**Question.** I'm measuring how often a 180° ferroelectric domain wall nucleates a forward step, at 40 and 60 kV/cm and 300 K. I'll plot ln(rate) against $1/E$ and draw a line through the two points. I have a model plot of the barrier multiplied by the field. Can I get the expected slope from it? And can I trust the intercept as an attempt rate?

**Reply.** Yes to the slope, no to the intercept. One ruler line in panel (b) settles both, but start with panel (a), which shows why anyone would multiply a barrier by a field.

The wall advances when a small patch of it jumps forward by one lattice spacing. The patch pays for its edge, in proportion to its radius $r$, and gains field energy in proportion to its area. The solid black line in (a) is the payment alone. Each coloured curve bends away from it as the area gain builds up.

Now follow the dashed line through the three dots. A cost growing as $r$ and a gain growing as $r^2$ balance at the top of the barrier when the gain has repaid exactly half the cost. The barrier $U^*$ is therefore proportional to the critical radius. Doubling the field halves that radius, so the dot slides halfway down the dashed line towards the origin. Multiply each dot's height by its field and compare the three products.

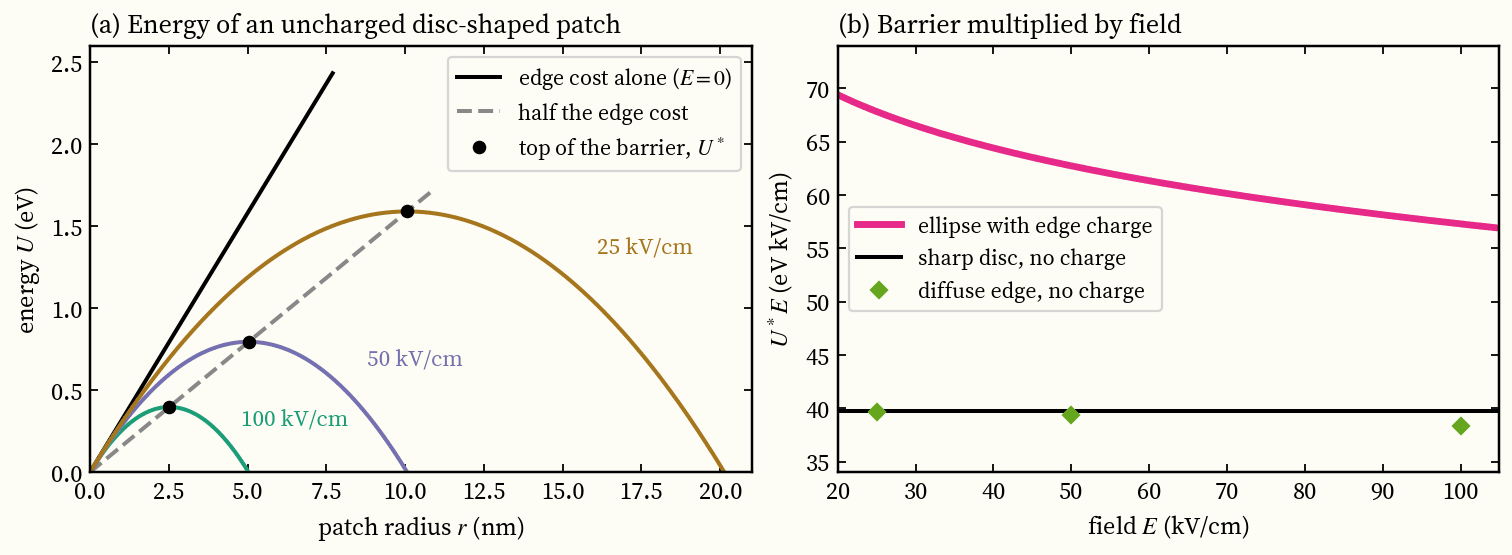

**The black line in (b): a constant product.** Those products are the height of this line. If $U^*E$ is constant, the nucleation rate, proportional to $\exp(-U^*/kT)$, gives a straight line against $1/E$. Its slope has the size $U^*E/kT$, the activation field. With $kT = 0.02585$ eV, the black line gives about 1500 kV/cm.

**A tilted line: what your two-point fit measures.** Suppose the product isn't constant. Put a ruler through the curve at your two fields and call the ruler line

$$U^*E = I + mE .$$

Here $I$ is its height at $E=0$ and $m$ is its slope. Divide by $E$:

$$U^* = \frac{I}{E} + m .$$

This reproduces the barrier exactly at both fields. If the true attempt rate $\nu_0$ is the same at both, the line through your data is

$$\ln(\text{rate}) = \ln\nu_0 - \frac{m}{kT} - \frac{I}{kT}\,\frac1E .$$

So the activation field you fit is $I/kT$, not the height of the curve at your field divided by $kT$. The tilt $m$, which is an energy, goes into the intercept.

**The green diamonds: a lower barrier can give a steeper plot.** These come from letting the patch edge spread out instead of keeping it sharp. Lay the ruler through the diamonds at 50 and 100 kV/cm and extend it to zero field. The panel starts at 20 kV/cm, so you have to continue past its left edge. Both diamonds lie below the black line, yet the ruler arrives slightly above it. The softer edge lowers the barrier more at the high field, which widens the difference between the two barriers, and that difference is what a slope measures.

**The magenta curve: your number.** Patch edges that face along the polarization carry bound charge. Its energy grows slightly faster than the patch size, by a logarithm, so the large nuclei needed at low field pay more per length of edge. The curve is therefore both higher than the black line and tilted.

Read its height at 40 kV/cm, then its drop from there to 60. Going from 40 back to zero is twice that distance, so add twice the drop to the height at 40. You should get $I \approx 70$ eV kV/cm, uncertain by about 1 from reading the plot. Then

$$\frac{I}{kT} \approx \frac{70}{0.02585} \approx 2700\ \text{kV/cm}.$$

Treat this as a model estimate. The material values are round ones, roughly like lead zirconate titanate. The charge energy uses bulk dielectric constants down to a step only 0.4 nm wide, and the ellipse keeps a fixed step profile. A measured slope also won't tell you by itself whether mobile carriers have screened the edge charge: screening moves you towards the black line, but a smaller step energy would lower the slope too.

**Your decision about the intercept.** Divide the same drop by 20 kV/cm and you get $m \approx -0.15$ eV. That looks harmless beside a barrier of more than 1 eV, but it enters through an exponential:

$$e^{-m/kT} \approx e^{0.15/0.02585} \approx e^{5.8} \approx 330 .$$

The attempt rate read from your intercept would be too large by a factor of a few hundred, even with perfect data and two points that lie exactly on the line. Only the order of magnitude of that factor is meaningful.

If you end up measuring wall speed instead, the same numbers apply as long as each nucleus sweeps the whole wall before the next appears. Where many patches grow and merge, and their spreading has no barrier of its own, the speed follows the cube root of the nucleation rate. Divide the activation field by three, and take the cube root of the error factor: about 7.